# Depletion radius beneath a scanning gate tip

## Statement

A point tip carries the charge $-Q$, with $Q>0$, at height $h$ above an infinite two-dimensional electron sheet. The sheet lies in the plane $z=0$, the tip at $z=h$, and $r$ is the in-plane distance from the point beneath the tip. The elementary charge $e$ is positive, so an electron carries $-e$. Without the tip the electron density is uniform and equal to $n_0$.

The premises are:

- one permittivity $\varepsilon$ fills all space (no dielectric contrast);
- the donor charge is fixed, so the tip changes the electron density alone;
- the sheet screens ideally: the tip and the charge it induces together leave the potential of the sheet unchanged;
- the response is linear: the induced density is proportional to $Q$.

The electron density is then

$$n(r)=n_0-\frac{Qh}{2\pi e\,(r^2+h^2)^{3/2}} .$$

Linear response predicts depletion where this expression is negative, which is the disc

$$r^2<r_d^2=\left(\frac{Qh}{2\pi e n_0}\right)^{2/3}-h^2 ,\qquad Q>Q_c=2\pi e n_0h^2 .$$

The onset charge is $Q_c$. For $Q>Q_c$ the radius $r_d$ is the zero contour of the linear density. It is a linear-response estimate of the depletion edge, because a real electron density cannot take the negative values found inside it.

**Model system.** A shallow gallium arsenide electron gas is represented by an assumed density $n_0$ = 3 × 10¹¹ cm$^{-2}$ and an assumed depth of 50 nm. The tip charge sits 30 nm above the surface, so $h$ = 80 nm. The tip charge is $Q=Ne$ with $N$ = 300. The model keeps the premise of a single permittivity above and below the surface.

## An incorrect attempt

**This attempt is wrong, and so is its answer.**

The normal component of the bare tip field at the sheet is

$$E_z^{\text{tip}}(r)=\frac{Qh}{4\pi\varepsilon\,(r^2+h^2)^{3/2}} .$$

It points upwards, towards the negative tip. The field ends on the screening sheet, so the induced charge per area is taken as

$$\sigma_w(r)=\varepsilon E_z^{\text{tip}}(r)=\frac{Qh}{4\pi(r^2+h^2)^{3/2}} .$$

This positive charge is a deficit of $\sigma_w/e$ electrons per area. Setting the deficit equal to $n_0$ gives

$$r_w^2=\left(\frac{Qh}{4\pi e n_0}\right)^{2/3}-h^2,\qquad Q_{c,w}=4\pi e n_0h^2 .$$

For the model system the wrong radius is 31.6 nm, and the wrong onset charge is 241 $e$.

## The symptom

An ideally screening sheet must show no change of potential at any point. Test this at $r=0$. The tip contributes $-Q/(4\pi\varepsilon h)$. The charge $\sigma_w$ contributes

$$\int_0^\infty\frac{\sigma_w(r)}{4\pi\varepsilon r}\,2\pi r\,dr
=\frac{Qh}{8\pi\varepsilon}\int_0^\infty\frac{dr}{(r^2+h^2)^{3/2}}
=\frac{Q}{8\pi\varepsilon h},$$

since the last integral equals $1/h^2$. The sum is $-Q/(8\pi\varepsilon h)$, not zero. The proposed charge cancels half of the tip potential beneath the tip, which contradicts the premise of ideal screening.

## The faulty line

The faulty line is $\sigma_w=\varepsilon E_z^{\text{tip}}$. Gauss's law for a thin box around the sheet relates the induced charge to the jump of the total field change:

$$\sigma=\varepsilon\left[E_z(0^+)-E_z(0^-)\right].$$

The bare tip field is continuous at $z=0$ and contributes nothing to this jump. The field of the screening charge supplies all of it. The faulty line leaves that field out and treats the bare field as the total field above the sheet.

## Mended derivation

**Field below the sheet.** Let $\phi$ be the change of potential caused by the tip and the induced charge. In the half-space $z<0$ there is no added charge, so $\phi$ obeys Laplace's equation. It vanishes on the sheet and at infinity. By uniqueness $\phi=0$ throughout $z<0$, and therefore $E_z(0^-)=0$.

**Induced charge.** The charge $\sigma$ lies in a plane, so its own field is mirror-symmetric. Its normal component is $+\sigma/(2\varepsilon)$ just above the sheet and $-\sigma/(2\varepsilon)$ just below. The vanishing total field below requires

$$E_z^{\text{tip}}-\frac{\sigma}{2\varepsilon}=0
\quad\Longrightarrow\quad
\sigma=2\varepsilon E_z^{\text{tip}}=\frac{Qh}{2\pi(r^2+h^2)^{3/2}} .$$

Just above the sheet the two fields add, and the total is $2E_z^{\text{tip}}$. This is the missing factor of two.

**Check by an image charge.** For $z\ge0$ the potential change is

$$\phi=-\frac{Q}{4\pi\varepsilon}\left[\frac{1}{\sqrt{r^2+(z-h)^2}}-\frac{1}{\sqrt{r^2+(z+h)^2}}\right].$$

It vanishes at $z=0$ for every $r$, and $-\varepsilon\,\partial\phi/\partial z$ at $z=0^+$ reproduces $\sigma$. The integral of $\sigma$ over the sheet is $+Q$, and its potential beneath the tip is $+Q/(4\pi\varepsilon h)$, which cancels the tip term in full.

**Depletion radius.** The induced charge is $\sigma=-e(n-n_0)$, so $n=n_0-\sigma/e$, which is the stated density. The condition $n<0$ reads

$$(r^2+h^2)^{3/2}<\frac{Qh}{2\pi e n_0} .$$

Both sides are positive. Raising them to the power $2/3$ and subtracting $h^2$ gives the stated disc. The density is lowest at $r=0$, where $n(0)=n_0(1-Q/Q_c)$. It reaches zero there at $Q=Q_c$, which proves the onset condition. $\blacksquare$

## Size of the error

For the model system with $N$ = 300:

| Quantity | Mended | Wrong |
|---|---|---|
| Onset charge, in units of $e$ | 121 | 241 |
| Linear density at $r=0$, divided by $n_0$ | −1.49 | −0.243 |
| Depletion radius, nm | 73.1 | 31.6 |

The slip doubles the onset charge. It makes the radius too small by 56.7 % and leaves 18.7 % of the disc area.

The linear density $n(r)/n_0$ is plotted against the distance $r$ for the mended and the wrong induced charge, with $N$ = 300, $h$ = 80 nm and $n_0$ = 3 × 10¹¹ cm$^{-2}$ held fixed. The mended curve lies below the wrong one at every $r$ shown and crosses zero farther out, at $r_d$ instead of $r_w$. The negative values inside each crossing belong to the linear estimate and are not real electron densities.

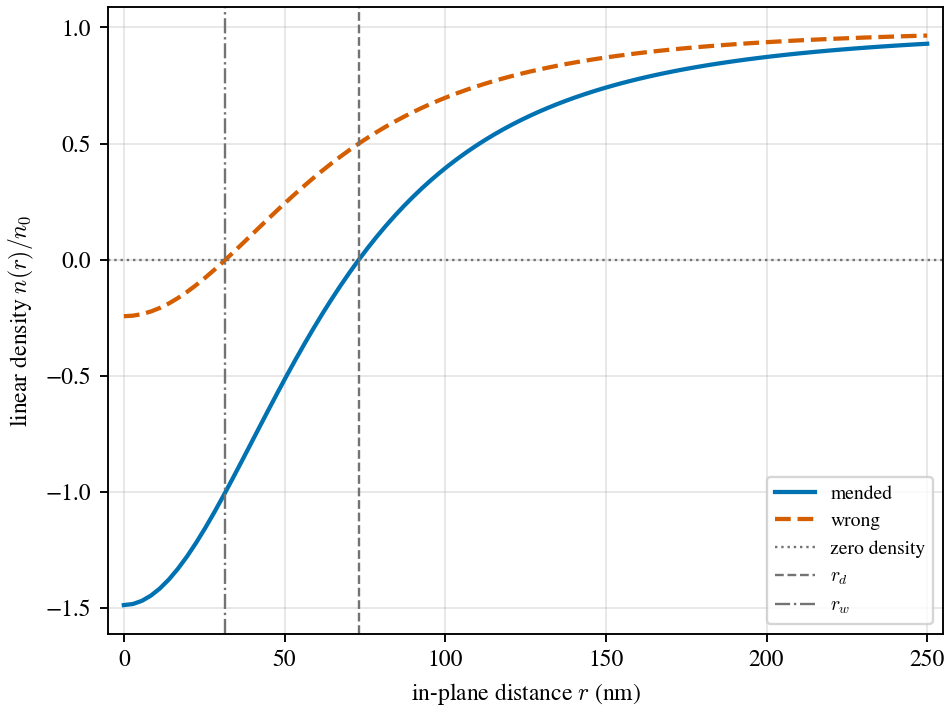

The error depends on the tip charge. For $Q_c<Q\le 2Q_c$ the wrong formula gives no depleted disc, while the mended one does. For $Q>2Q_c$, write $s=(Q/Q_c)^{2/3}$ and $a=2^{-2/3}$. Then

$$\frac{r_w^2}{r_d^2}=\frac{as-1}{s-1}=a-\frac{1-a}{s-1}<a .$$

The ratio $r_w/r_d$ stays below $2^{-1/3}$ and approaches it as $Q\to\infty$. Within the stated premises, the slip therefore shortens the radius by more than 20.6 % at every finite tip charge above $2Q_c$.